# Appendix: From tunnelling to multiphoton pair creation in an oscillating field

## Problem

Two counter-propagating waves of wavelength $\lambda$ = 800 nm form the standing wave

$$E_x=E\cos kz\,\cos\omega t,\qquad B_y=\frac{E}{c}\sin kz\,\sin\omega t,\qquad \omega=ck=\frac{2\pi c}{\lambda}.$$

Its intensity, defined through the antinode amplitude as $I=\varepsilon_0cE^2/2$, is 10²⁷ W/cm². Each travelling wave thus carries $I/4$. SI units are used, and the electron has charge $-e$ and mass $m$. The constants are $mc^2$ = 511.0 keV, $\hbar c$ = 197.3 eV nm, $\varepsilon_0c$ = 0.002654 A/V and $c$ = 2.998 × 10⁸ m/s. Define

$$E_{\rm cr}=\frac{m^2c^3}{e\hbar},\qquad \gamma=\frac{mc\,\omega}{eE}=\frac{\hbar\omega}{mc^2}\,\frac{E_{\rm cr}}{E}.$$

Adopt the following premises.

1. At the antinode $z=0$ the magnetic field and the gradient of $E_x$ vanish. The field there is modelled by the uniform classical field $E\cos\omega t$, and the results refer to this model.
2. Electrons and positrons interact with this field alone.
3. The evolution is adiabatic: $E\ll E_{\rm cr}$ and $\hbar\omega\ll mc^2$.
4. Each half-cycle is a separate passage that starts from the vacuum. Interference between half-cycles is left out.

**(a)** Derive the exponent $W$ of the pair-creation rate, which is proportional to $\exp(-W)$ to exponential accuracy.

**(b)** Find its limits for small and large $\gamma$.

**(c)** Evaluate $\gamma$, $W$ and the density of pairs created in one half-cycle.

**(d)** Locate the crossover $\gamma=1$, first at fixed wavelength and then at fixed intensity.

## Solution

### (a) The exponent

In the gauge $A_x=-(E/\omega)\sin\omega t$ the canonical momentum $\mathbf p$ is conserved. The Dirac Hamiltonian of one mode is

$$H=c\,\Pi(t)\,\alpha_x+M,\qquad \Pi=p_x-\frac{eE}{\omega}\sin\omega t,\qquad M=c\,\boldsymbol\alpha_\perp\!\cdot\mathbf p_\perp+\beta mc^2 .$$

The matrix $M$ anticommutes with $\alpha_x$, and its square is $\epsilon_\perp^2=m^2c^4+c^2p_\perp^2$. Hence $H$ splits into two copies, one for each spin state, of the two-level Hamiltonian $c\Pi\sigma_z+\epsilon_\perp\sigma_x$. Its levels are $\pm\epsilon(t)$, with

$$\epsilon=\sqrt{\epsilon_\perp^2+c^2\Pi^2}.$$

The lower level is filled in the vacuum, and a transition to the upper level creates a pair.

For a real, analytic two-level Hamiltonian whose gap stays open at real times, the Landau–Dykhne formula gives the transition probability in the adiabatic limit:

$$P=\exp[-W(\mathbf p)],\qquad W(\mathbf p)=\frac{2}{\hbar}\,\mathrm{Im}\int_{t_r}^{t_0}2\epsilon(t)\,dt. \tag{1}$$

Here $t_r$ is real, and $t_0$ is the simple zero of $\epsilon^2$ in the upper half-plane that belongs to the passage. We take the half-cycle $|\mathrm{Re}\,\omega t|\le\pi/2$.

Put $a=\omega p_x/(eE)$ and $\gamma_\perp=\omega\epsilon_\perp/(ceE)$. For $|a|<1$ the kinetic momentum $\Pi$ vanishes at a real time, which we choose as $t_r$. Follow the path $c\Pi=-i\epsilon_\perp y$ with $0\le y\le1$. Along it

$$\epsilon=\epsilon_\perp\sqrt{1-y^2},\qquad \sin\omega t=a+i\gamma_\perp y .$$

With $\omega t=u+iv$, Eq. (1) and an integration by parts give

$$W(\mathbf p)=\frac{4\epsilon_\perp}{\hbar\omega}\int_0^1\sqrt{1-y^2}\,\frac{dv}{dy}\,dy=\frac{4\epsilon_\perp}{\hbar\omega}\int_0^1\frac{y\,v(y)}{\sqrt{1-y^2}}\,dy. \tag{2}$$

For $|a|\ge1$ the path begins with a piece along $u=\pm\pi/2$, on which $\Pi$ is real and $\epsilon\ge\epsilon_\perp$. The last expression in Eq. (2) is then a lower bound on $W(\mathbf p)$.

The imaginary part of the path equation reads $\cos u\,\sinh v=\gamma_\perp y$. Therefore $v\ge\operatorname{arsinh}(\gamma_\perp y)$, with equality for $p_x=0$. Since $\epsilon_\perp$ and $\gamma_\perp$ grow with $p_\perp$, the exponent is least at $\mathbf p=0$, and this mode fixes the rate to exponential accuracy.

Inserting $\epsilon_\perp=mc^2$ and $v=\operatorname{arsinh}(\gamma y)$ in the first integral of Eq. (2) gives the Brezin–Itzykson exponent

$$\boxed{W=\frac{\pi E_{\rm cr}}{E}\,g(\gamma),\qquad g(\gamma)=\frac4\pi\int_0^1\sqrt{\frac{1-y^2}{1+\gamma^2y^2}}\;dy.} \tag{3}$$

The substitution $y=\cos\theta$ expresses $g$ through the complete elliptic integrals $\mathbf K$ and $\mathbf E$ of parameter $\mu$ (the squared modulus):

$$g=\frac{4\sqrt{1+\gamma^2}}{\pi\gamma^2}\,\bigl[\mathbf K(\mu)-\mathbf E(\mu)\bigr],\qquad \mu=\frac{\gamma^2}{1+\gamma^2}. \tag{4}$$

### (b) The two limits

**Tunnelling, $\gamma\ll1$.** Expand $(1+\gamma^2y^2)^{-1/2}=1-\gamma^2y^2/2+3\gamma^4y^4/8-\dots$ The integrals of $\sqrt{1-y^2}$ multiplied by $1$, $y^2$ and $y^4$ are $\pi/4$, $\pi/16$ and $\pi/32$. Thus

$$W=W_0\left(1-\frac{\gamma^2}{8}+\frac{3\gamma^4}{64}-\dots\right),\qquad W_0=\frac{\pi E_{\rm cr}}{E}. \tag{5}$$

The leading term is independent of $\omega$ and is the tunnelling exponent of a static field. The zero of $\epsilon^2$ lies at $t_0=(i/\omega)\operatorname{arsinh}\gamma$, which tends to $i\tau$ with $\tau=mc/(eE)$. So $\gamma=\omega\tau$ is the phase through which the field advances in the tunnelling time $\tau$.

**Multiphoton creation, $\gamma\gg1$.** In the second integral of Eq. (2), replace $\operatorname{arsinh}(\gamma y)$ by its asymptote $\ln(2\gamma y)$. With

$$\int_0^1\frac{y\,dy}{\sqrt{1-y^2}}=1,\qquad \int_0^1\frac{y\ln y\,dy}{\sqrt{1-y^2}}=\ln2-1,$$

the result is

$$W\simeq\frac{4mc^2}{\hbar\omega}\,(\ln4\gamma-1),\qquad g\simeq\frac{4(\ln4\gamma-1)}{\pi\gamma}. \tag{6}$$

At fixed frequency $\gamma^{-2}\propto I$, so that

$$\exp(-W)\propto\gamma^{-2N}\propto I^{N},\qquad N=\frac{2mc^2}{\hbar\omega}.$$

The probability carries one power of the intensity for each photon needed to reach the threshold $2mc^2$.

The ratio $g=W/W_0$, which depends on $\gamma$ alone, is plotted from Eq. (4) together with the tunnelling form $1-\gamma^2/8$ and the multiphoton form of Eq. (6), both cut off at zero where they turn negative. The exponent stays close to its static value up to $\gamma=1$, where $g$ = 0.906, and then falls steadily. The two limits fail in between, for $\gamma$ of a few, but at $\gamma$ = 10 the multiphoton form is already within 0.34% of the full result.

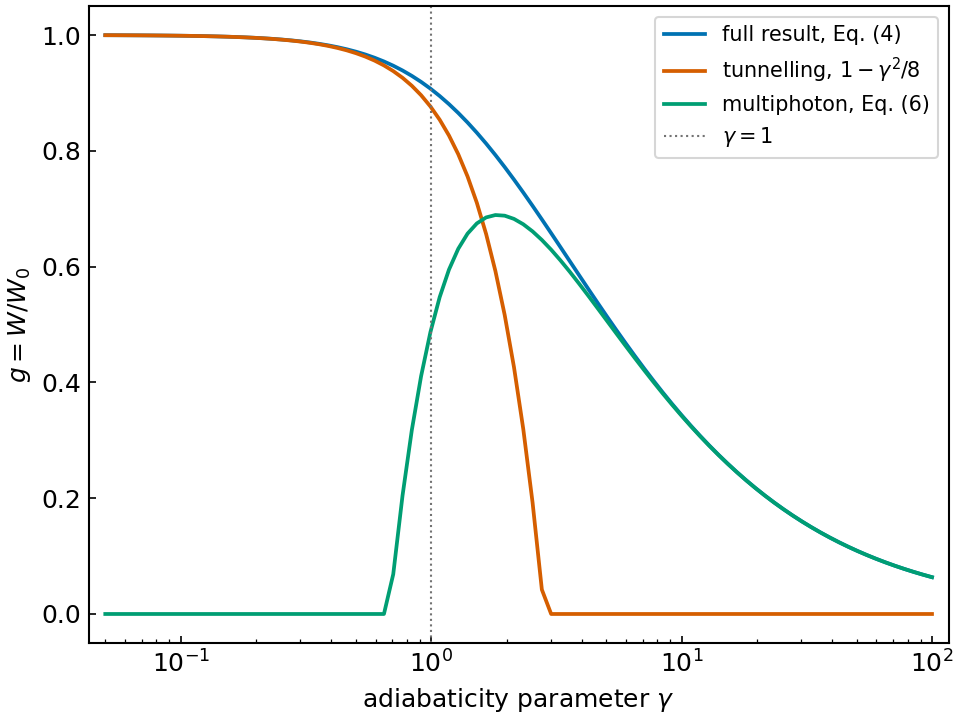

### (c) Numbers for the standing wave

The data give:

- $E=\sqrt{2I/(\varepsilon_0c)}$ = √[2 × 1.00 × 10³¹ W m⁻² / (0.002654 A V⁻¹)] = 8.68 × 10¹⁶ V/m.
- $E_{\rm cr}=(mc^2)^2/(e\hbar c)$ = (5.110 × 10⁵ eV)² / ($e$ × 1.973 × 10⁻⁷ eV m) = 1.32 × 10¹⁸ V/m.
- $\hbar\omega=2\pi\hbar c/\lambda$ = 2π × 197.3 eV nm / (800 nm) = 1.55 eV, with $\omega$ = 2.35 × 10¹⁵ s⁻¹.

The ratios $E/E_{\rm cr}$ = 0.0656 and $\hbar\omega/mc^2$ = 3.03 × 10⁻⁶ satisfy premise 3. Their quotient is

$\gamma$ = 3.03 × 10⁻⁶ / 0.0656 = **4.62 × 10⁻⁵**,

and the tunnelling time is $\tau=\gamma/\omega$ = 1.96 × 10⁻²⁰ s. The field is therefore in the tunnelling regime, and Eq. (5) gives

$W\simeq W_0$ = π × (1.32 × 10¹⁸ V/m) / (8.68 × 10¹⁶ V/m) = **47.9**.

The probability for the mode $\mathbf p=0$ is $\exp(-W)$ = 1.6 × 10⁻²¹ per spin state and half-cycle. The oscillation lowers the exponent by $W_0\gamma^2/8$ = 1.3 × 10⁻⁸. Because $W_0\propto I^{-1/2}$, the logarithmic slope $d\ln P/d\ln I$ is $W_0/2$ = 23.9, whereas the threshold corresponds to $N$ = 6.59 × 10⁵ photons.

The density requires the other modes as well. Label them by the phase $\varphi$ at which $\Pi$ vanishes, so that $p_x=(eE/\omega)\sin\varphi$. To lowest order in $\gamma_\perp$ the path has $u=\varphi$ and $v=\gamma_\perp y/\cos\varphi$, and Eq. (2) becomes

$$W(\mathbf p)=\frac{\pi\epsilon_\perp^2}{\hbar c\,eE\cos\varphi}=\frac{W_0}{\cos\varphi}+\frac{\pi c\,p_\perp^2}{\hbar eE\cos\varphi}.$$

The Gaussian integral over $\mathbf p_\perp$ yields $\hbar eE\cos\varphi/c$, and $dp_x=(eE/\omega)\cos\varphi\,d\varphi$. With two spin states, the density of pairs from one half-cycle is

$$n=2\int\frac{d^3p}{(2\pi\hbar)^3}\,P=\frac{(eE)^2}{4\pi^3\hbar^2c\,\omega}\int_{-\pi/2}^{\pi/2}\cos^2\!\varphi\;\exp\!\left(-\frac{W_0}{\cos\varphi}\right)d\varphi. \tag{7}$$

The prefactor is 1.99 × 10³⁸ m⁻³, and numerical quadrature gives 0.351 × $\exp(-W_0)$ for the integral. Hence $n$ = **1.1 × 10¹⁷ m⁻³**. A volume $\lambda^3$ of the uniform model field yields on average 0.057 pairs per half-cycle.

### (d) The crossover

**Fixed wavelength.** The condition $\gamma=1$ requires $E=mc\,\omega/e$ = 4.01 × 10¹² V/m, or $I$ = 2.14 × 10¹⁸ W/cm². The table follows from Eq. (4) and $W=\pi(mc^2/\hbar\omega)\,\gamma g$ at 800 nm. Premise 3 holds in each row.

| $\gamma$ | $I$ (W/cm²) | $g$ | $1-\gamma^2/8$ | $4(\ln4\gamma-1)/(\pi\gamma)$ | $W$ |
|---|---|---|---|---|---|
| 0.1 | 2.14 × 10²⁰ | 0.99875 | 0.99875 | – | 1.03 × 10⁵ |
| 1 | 2.14 × 10¹⁸ | 0.90649 | 0.87500 | 0.49185 | 9.39 × 10⁵ |
| 10 | 2.14 × 10¹⁶ | 0.34353 | – | 0.34236 | 3.56 × 10⁶ |
| 100 | 2.14 × 10¹⁴ | 0.06356 | – | 0.06355 | 6.58 × 10⁶ |

By Eq. (2), $W$ increases with $\gamma$ at fixed $\omega$. At this wavelength the whole range $\gamma\ge1$, which contains the multiphoton regime, therefore has an exponent of at least 9.39 × 10⁵.

**Fixed intensity.** At 10²⁷ W/cm² the condition $\gamma=1$ requires

$\hbar\omega=mc^2E/E_{\rm cr}$ = 511.0 keV × 0.0656 = 33.5 keV,

which is a wavelength of 0.0370 nm. Premise 3 still holds, since $\hbar\omega/mc^2$ = 0.0656. The exponent is $W=W_0\,g(1)$ = 47.9 × 0.906 = 43.4. At the crossover the probability for the mode $\mathbf p=0$ thus exceeds its static tunnelling value by the factor $\exp(W_0-W)$ = 88.